# Etaloning contrast of a thinned back-illuminated sensor

## Statement

Light reflected back and forth between the faces of a thinned silicon layer interferes with itself, so that the absorbed power oscillates with wavelength and with thickness. This modulation is called etaloning. For a weakly absorbing layer of thickness $d$, power absorption coefficient $\alpha$ and internal face reflectances $R_1$ and $R_2$, the fringes have the peak-to-valley ratio

$$C=\left(\frac{1+s}{1-s}\right)^2,\qquad s=\sqrt{R_1R_2}\,e^{-\alpha d}. \tag{1}$$

Their spacing in vacuum wavelength $\lambda$ at fixed thickness, and their spacing in thickness at fixed wavelength, are

$$\Delta\lambda\simeq\frac{\lambda^2}{2n_gd},\qquad \Delta d=\frac{\lambda}{2n}, \tag{2}$$

where $n$ is the refractive index and $n_g=n-\lambda\,dn/d\lambda$ is the group index. The absorbed fraction of the incident power is

$$A=\bar A\,P(\delta),\qquad P(\delta)=\frac{1-s^2}{1+s^2-2s\cos\delta}, \tag{3}$$

with the fringe mean and the round-trip phase

$$\bar A=\frac{T_1\,(1-e^{-\alpha d})(1+R_2e^{-\alpha d})}{1-s^2},\qquad \delta=\frac{4\pi nd}{\lambda}+\varphi_1+\varphi_2 . \tag{4}$$

The entrance factor $T_1$ and the reflection phases $\varphi_1,\varphi_2$ are defined below. Equation (3) omits a factor $1+\eta$ with $|\eta|\le\lambda/(2\pi nd)$.

## Premises and conventions

1. The layer is homogeneous and non-magnetic and fills $0<z<d$ between plane parallel faces. Face 1, at $z=0$, is the illuminated back surface of the sensor. Face 2, at $z=d$, is the gate side.
2. A monochromatic plane wave of amplitude $E_0$ arrives at normal incidence from a lossless medium of index $n_0$. No light arrives from the gate side.
3. Fields vary in time as $e^{-i\omega t}$. The complex index of the layer is $n+i\kappa$, and the complex wavenumber is $q=k+i\alpha/2$, with $k=2\pi n/\lambda$ and $\alpha=4\pi\kappa/\lambda$.
4. Each face, together with its coating or gate stack, acts linearly and specularly. For a wave that meets face $j$ from inside the layer, the reflection coefficient of the electric field is $r_j=\sqrt{R_j}\,e^{i\varphi_j}$, with $0<R_j<1$. The field transmission coefficient into the layer through face 1 is $t$, and $T_1=n|t|^2/n_0$.
5. The layer is thick and weakly absorbing: $kd\gg1$ and $0<\kappa\ll n$.
6. Over the wavelength interval considered, $\alpha$, $T_1$, $R_j$, $\varphi_j$ and $n_g>0$ are constant.

## Problem 1. The field in the layer

Show that the electric field in the layer is

$$E(z)=\frac{tE_0}{1-se^{i\delta}}\left[e^{iqz}+r_2\,e^{iq(2d-z)}\right], \tag{5}$$

and identify the meaning of $s$.

**Solution.** In a homogeneous layer the field is the sum of a forward and a backward wave,

$$E(z)=a_+e^{iqz}+a_-e^{-iqz}.$$

At face 2 the backward wave is the reflection of the forward wave. Hence $a_-e^{-iqd}=r_2a_+e^{iqd}$, or $a_-=r_2a_+e^{2iqd}$. At face 1 the forward wave consists of the transmitted incident wave and the reflection of the backward wave:

$$a_+=tE_0+r_1a_-=tE_0+r_1r_2e^{2iqd}a_+ .$$

Since $2iqd=2ikd-\alpha d$, the factor acquired in one round trip is

$$r_1r_2e^{2iqd}=\sqrt{R_1R_2}\,e^{-\alpha d}\,e^{i(2kd+\varphi_1+\varphi_2)}=se^{i\delta}.$$

Solving for the forward amplitude gives $a_+=tE_0/(1-se^{i\delta})$, and inserting $a_+$ and $a_-$ in the field gives (5).

Because $s<1$, the same amplitude is the convergent geometric series $tE_0\sum_{m=0}^{\infty}(se^{i\delta})^m$, whose term $m$ has made $m$ round trips. Thus $s$ is the fraction of the *field amplitude* that survives one round trip. The exponent is $\alpha d$ because the amplitude decays with the coefficient $\alpha/2$ along a path $2d$. The surviving fraction of the power is $s^2$.

## Problem 2. The absorbed fraction

Write $x=e^{-\alpha d}$ and $B=(1-x)(1+R_2x)$. Show that the absorbed fraction is

$$A=\frac{T_1B\,(1+\eta)}{1+s^2-2s\cos\delta},\qquad \eta=\frac{\alpha\sqrt{R_2}\,x}{kB}\left[\sin(2kd+\varphi_2)-\sin\varphi_2\right]. \tag{6}$$

**Solution.** By Poynting's theorem, a non-magnetic medium of relative permittivity $(n+i\kappa)^2$ absorbs the time-averaged power per volume

$$p(z)=\tfrac12\,\omega\varepsilon_0\,(2n\kappa)\,|E|^2=\tfrac12\,c\,\varepsilon_0\,n\,\alpha\,|E|^2 ,$$

where $\varepsilon_0$ is the vacuum permittivity, $c$ is the speed of light and $\alpha=2\omega\kappa/c$ has been used. The incident intensity is $\tfrac12c\varepsilon_0n_0|E_0|^2$. Their ratio, integrated over the layer, is

$$A=\frac{n\alpha}{n_0|E_0|^2}\int_0^d|E(z)|^2\,dz .$$

The prefactor in (5) has the squared modulus $|tE_0|^2/(1+s^2-2s\cos\delta)$. The bracket has the squared modulus

$$e^{-\alpha z}+R_2e^{-\alpha(2d-z)}+2\sqrt{R_2}\,x\cos\left[2k(d-z)+\varphi_2\right].$$

These three terms belong to the forward wave, the backward wave and the standing wave that they form together. Multiplied by $\alpha$ and integrated from $0$ to $d$, they give in turn

$$1-x,\qquad R_2x(1-x),\qquad \frac{\alpha\sqrt{R_2}\,x}{k}\left[\sin(2kd+\varphi_2)-\sin\varphi_2\right].$$

The first two add up to $B$, and the third is $B\eta$. With $T_1=n|t|^2/n_0$ this is (6).

## Problem 3. The size of the standing-wave term

Show that

$$|\eta|\le\eta_0=\frac{2\alpha\sqrt{R_2}\,x}{kB}\le\frac1{kd}, \tag{7}$$

and deduce (3).

**Solution.** The difference of two sines lies between $-2$ and $2$, which gives the first inequality. For the second, $(1-\sqrt{R_2x})^2\ge0$ implies $1+R_2x\ge2\sqrt{R_2x}$, so that

$$\eta_0\le\frac{\alpha}{k}\,\frac{\sqrt x}{1-x}=\frac{\alpha}{2k\sinh(\alpha d/2)}\le\frac1{kd}.$$

The last step uses $\sinh y\ge y$ for $y\ge0$.

The bound reflects the form of the standing-wave term. Its amplitude does not depend on $z$, so every complete period $\pi/k$ integrates to zero and a fraction of one period is left over. For $kd\gg1$ we drop $\eta$ in (6), with a relative error bounded by (7). Multiplying numerator and denominator by $1-s^2$ then gives (3), with $\bar A=T_1B/(1-s^2)$ as in (4). The fringes that remain come from the denominator, that is, from the resonant build-up of the forward amplitude $a_+$.

## Problem 4. Peak, valley and mean

Prove (1), and show that $\bar A$ is the mean of (3) over one period of $\delta$. Find the visibility of the fringes and the value of $s$ that belongs to a given $C$. Bound the effect of $\eta$ on the ratio.

**Solution.** By premise 6, $s$ and $\bar A$ stay fixed while the wavelength sweeps the phase. The denominator of $P$ can be written

$$1+s^2-2s\cos\delta=(1-s)^2\cos^2\frac\delta2+(1+s)^2\sin^2\frac\delta2 .$$

With $g=(1+s)/(1-s)>1$ it follows that

$$P(\delta)=\frac{g}{\cos^2(\delta/2)+g^2\sin^2(\delta/2)} .$$

This function has the maximum $g$ at $\delta=2\pi m$ and the minimum $1/g$ at $\delta=(2m+1)\pi$, with $m$ an integer. Therefore

$$A_{\max}=g\bar A,\qquad A_{\min}=\frac{\bar A}{g},\qquad C=\frac{A_{\max}}{A_{\min}}=g^2 , \tag{8}$$

which is (1). The factors $T_1$ and $B$ cancel in the ratio, and the two reflectances enter through their product.

For $-\pi<\delta<\pi$, differentiation confirms that $P$ has the antiderivative

$$G(\delta)=2\arctan\left(g\tan\frac\delta2\right). \tag{9}$$

Over this period $G$ rises from $-\pi$ to $\pi$. The mean of $P$ is therefore $1$, and the mean of $A$ is $\bar A$. By (8), $\bar A$ is also the geometric mean of peak and valley.

The visibility and the inverse of (1) follow from (8):

$$V=\frac{A_{\max}-A_{\min}}{A_{\max}+A_{\min}}=\frac{2s}{1+s^2},\qquad s=\frac{\sqrt C-1}{\sqrt C+1}. \tag{10}$$

The ratio $C$ increases monotonically with $s$, and for small $s$ it is $C=1+4s+O(s^2)$. To first order in $s$, halving $C-1$ requires the product $R_1R_2$ to fall by a factor of 4, or the thickness to grow by $(\ln2)/\alpha$.

If $\eta$ is kept, the peak and the valley are each multiplied by a factor between $1-\eta_0$ and $1+\eta_0$, where $\eta_0$ is taken at its largest value on the fringe. The ratio then differs from $C$ by a relative amount of at most $2\eta_0/(1-\eta_0)$.

## Problem 5. The spacing of the fringes

Prove both parts of (2), and show that (1) also describes the fringes produced by a change of thickness.

**Solution.** *Wavelength.* Let $\nu=1/\lambda$. The phase is $\delta=4\pi d\,n\nu+\varphi_1+\varphi_2$, and

$$\frac{d(n\nu)}{d\nu}=n+\nu\frac{dn}{d\nu}=n-\lambda\frac{dn}{d\lambda}=n_g .$$

With constant $n_g$ and constant reflection phases, $\delta$ is linear in $\nu$ with the slope $4\pi n_gd$. Neighbouring maxima differ in phase by $2\pi$, so they are separated by

$$\Delta\nu=\frac1{2n_gd}. \tag{11}$$

If they lie at $\lambda_a<\lambda_b$, then $1/\lambda_a-1/\lambda_b=\Delta\nu$, and

$$\lambda_b-\lambda_a=\frac{\lambda_a\lambda_b}{2n_gd}.$$

Replacing $\lambda_a\lambda_b$ by $\lambda^2$, for any $\lambda$ between the two maxima, gives the first part of (2). The replacement multiplies the result by a factor between $\lambda_a/\lambda_b$ and $\lambda_b/\lambda_a$, so its relative error is at most $\lambda_b/(2n_gd)$.

*Thickness.* At fixed wavelength the index is fixed, and $\partial\delta/\partial d=4\pi n/\lambda$. The phase advances by $2\pi$ over $\Delta d=\lambda/(2n)$. The thickness period thus contains the refractive index, whereas the wavelength period contains the group index.

A change of thickness also changes $s$ and $B$. Over one period, $s$ is multiplied by $e^{-\alpha\Delta d}=e^{-2\pi\kappa/n}$. For $B$,

$$\frac{\partial\ln B}{\partial d}=\frac{\alpha}{e^{\alpha d}-1}-\frac{\alpha R_2}{e^{\alpha d}+R_2}.$$

The second term is smaller than the first, and the first is at most $1/d$ because $e^{\alpha d}-1\ge\alpha d$. Hence $B$ grows over one period by a fraction of at most $\Delta d/d=\pi/(kd)$. Both changes are small by premise 5. To lowest order in them, a thickness change of $\lambda/(4n)$ carries the absorbed power from a peak to a valley, with the ratio (1).

## Problem 6. Illumination with a finite band

Replace the monochromatic wave by light whose photon flux is spread uniformly over an interval of width $w$ in $\nu$. Put $\beta=\pi w/\Delta\nu$. Show that for $0<\beta<\pi$ the peak-to-valley ratio is

$$C_\beta=\frac{\arctan\left[g\tan(\beta/2)\right]}{\arctan\left[g^{-1}\tan(\beta/2)\right]}, \tag{12}$$

and that the fringes vanish for $w=\Delta\nu$.

**Solution.** Different frequencies do not interfere in the time average, and at each frequency $A$ is also the absorbed fraction of the photons. The band covers the phases from $\delta-\beta$ to $\delta+\beta$, where $\delta$ now refers to its centre. The absorbed fraction is $\bar A\langle P\rangle$, with

$$\langle P\rangle=\frac1{2\beta}\int_{\delta-\beta}^{\delta+\beta}P(\delta')\,d\delta' .$$

The derivative of $\langle P\rangle$ with respect to $\delta$ is $[P(\delta+\beta)-P(\delta-\beta)]/(2\beta)$. Since $P$ increases with the cosine of its argument, this derivative has the sign of

$$\cos(\delta+\beta)-\cos(\delta-\beta)=-2\sin\delta\,\sin\beta .$$

For $0<\beta<\pi$ the maximum therefore stays at $\delta=0$ and the minimum at $\delta=\pi$, modulo $2\pi$. At the maximum, (9) gives

$$\langle P\rangle_{\max}=\frac2\beta\arctan\left(g\tan\frac\beta2\right).$$

Shifting the phase by $\pi$ is equivalent to replacing $s$ by $-s$, and hence $g$ by $1/g$. The minimum is thus the same expression with $1/g$ in place of $g$, and the quotient is (12).

As $\beta\to0$, $C_\beta$ tends to $g^2=C$. For $w=\Delta\nu$ we have $\beta=\pi$: the band covers one whole period, and $\langle P\rangle=1$ wherever its centre lies.

## Problem 7. A 40 µm deep-depletion CCD at 980 nm

A back-illuminated deep-depletion CCD of thickness $d=$ 40 µm is lit at $\lambda=$ 980 nm. Treat it as a model layer that obeys premises 1 to 6 and has the following assumed parameters. All results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Refractive index $n$ at 980 nm | 3.6 |
| Group index $n_g$ | 3.9 |
| Absorption coefficient $\alpha$ | 100 cm⁻¹ |
| Internal reflectance $R_1$ of the illuminated face | 0.10 |
| Internal reflectance $R_2$ of the gate side | 0.40 |

Assume also that $T_1=1-R_1$ and $\varphi_1=\varphi_2=0$, and that each absorbed photon yields one collected electron, so that the quantum efficiency equals $A$.

(a) Find the peak-to-valley ratio and the range of the quantum efficiency.

(b) Find the fringe spacing and the two maxima that flank 980 nm.

(c) Find the thickness difference between a pixel on a peak and a pixel in a valley.

(d) Find the ratio for a uniform band of width $W=$ 1.5 nm, meaning $w=W/\lambda^2$.

(e) Find the reflectance $R_1$, or else the thickness, that limits the monochromatic ratio to $C_*=$ 1.10. Compare the layer with layers of 15 µm and 100 µm.

**Solution.** The extinction coefficient is $\kappa=\alpha\lambda/(4\pi)=$ 7.8 × 10⁻⁴, and $kd=$ 923, so premise 5 is met.

**(a)** The optical depth is $\alpha d=$ 0.40, so one pass transmits $x=$ 0.670 of the power. With $\sqrt{R_1R_2}=$ 0.20, the round-trip amplitude factor is $s=$ 0.134. Equation (1) gives

**$C=$ 1.72**,

and (10) gives the visibility $V=$ 0.263. By (4) the mean quantum efficiency is 38.3 %. By (8) the efficiency swings between 29.3 % and 50.2 %. The bound (7) is $\eta_0=$ 8.8 × 10⁻⁴, so the standing-wave term changes the ratio by at most 0.18 %.

**(b)** Equation (2) gives

**$\Delta\lambda=$ 3.08 nm**.

At 980 nm the interference order is $M=\delta/(2\pi)=2nd/\lambda=$ 293.88. By (11), the maximum of integer order $m$ lies at the wavelength $\lambda_m$ given by

$$\frac1{\lambda_m}=\frac1\lambda+\frac{m-M}{2n_gd}.$$

The orders 294 and 293 lie at 979.62 nm and 982.71 nm. Their distance, 3.09 nm, agrees with (2) within the bound of Problem 5.

**(c)** The thickness period is $\Delta d=$ 136 nm. A difference of 68.1 nm, which is 0.17 % of the thickness, takes a pixel from a peak to a valley. Two such pixels under the same monochromatic illumination give signals in the ratio $C$, to the order stated in Problem 5.

**(d)** The half-width of the band in phase is $\beta=\pi W/\Delta\lambda=$ 1.53 rad. With $g=$ 1.31, equation (12) gives $C_\beta=$ 1.42. A uniform band of width 3.08 nm covers one period and removes the fringes.

**(e)** By (10), the condition $C\le C_*$ is equivalent to $s\le s_*$, with $s_*=$ 0.0238. Solving the definition of $s$ for the reflectance or for the thickness gives

$$R_1\le\frac{s_*^2\,e^{2\alpha d}}{R_2}\qquad\text{or}\qquad d\ge\frac1\alpha\ln\frac{\sqrt{R_1R_2}}{s_*}.$$

At a thickness of 40 µm, the internal reflectance of the illuminated face must fall to 0.32 % or less. With the reflectances unchanged, the thickness must be at least 213 µm. Equations (1), (2) and (4) give the following comparison at 980 nm.

| $d$ (µm) | $s$ | $C$ | $\Delta\lambda$ (nm) | $\bar A$ (%) |
|---|---|---|---|---|
| 15 | 0.172 | 2.00 | 8.21 | 17.4 |
| 40 | 0.134 | 1.72 | 3.08 | 38.3 |
| 100 | 0.0736 | 1.34 | 1.23 | 65.6 |

From row to row the mean quantum efficiency rises, while the peak-to-valley ratio and the fringe spacing fall. The 40 µm model sensor has fringes 3.08 nm apart, with peaks 71.5 % above the valleys.

The thickness $d$ is varied continuously in the plot of the ratio (1), drawn for three reflectances of the illuminated face at fixed $\alpha=$ 100 cm⁻¹ and $R_2=$ 0.40. Every curve falls towards $C=1$ as absorption weakens the returning wave, and lowering $R_1$ from 10 % to 2.5 % roughly halves $C-1$. The upper curve reaches the target $C_*=$ 1.10 only at 213 µm, whereas the curve for $R_1=$ 0.32 % meets it already at 40 µm.

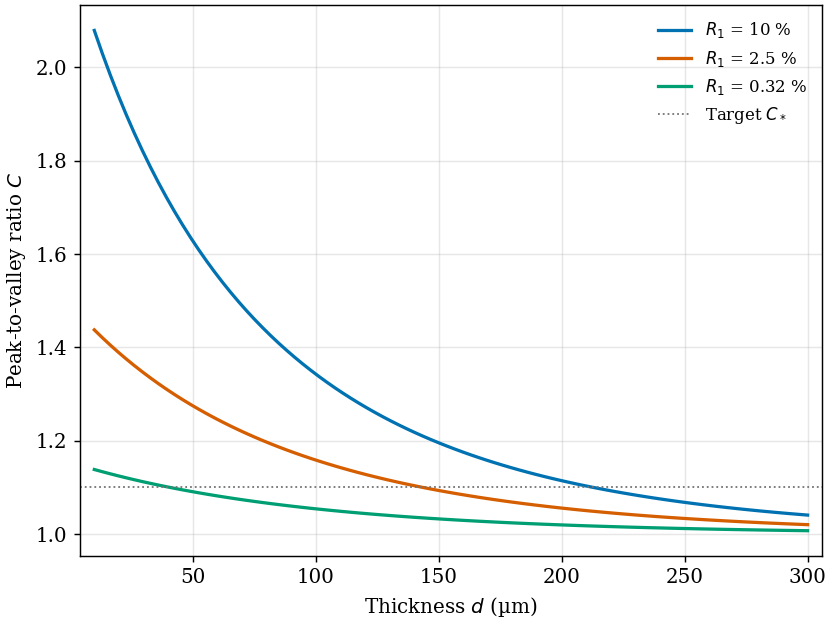

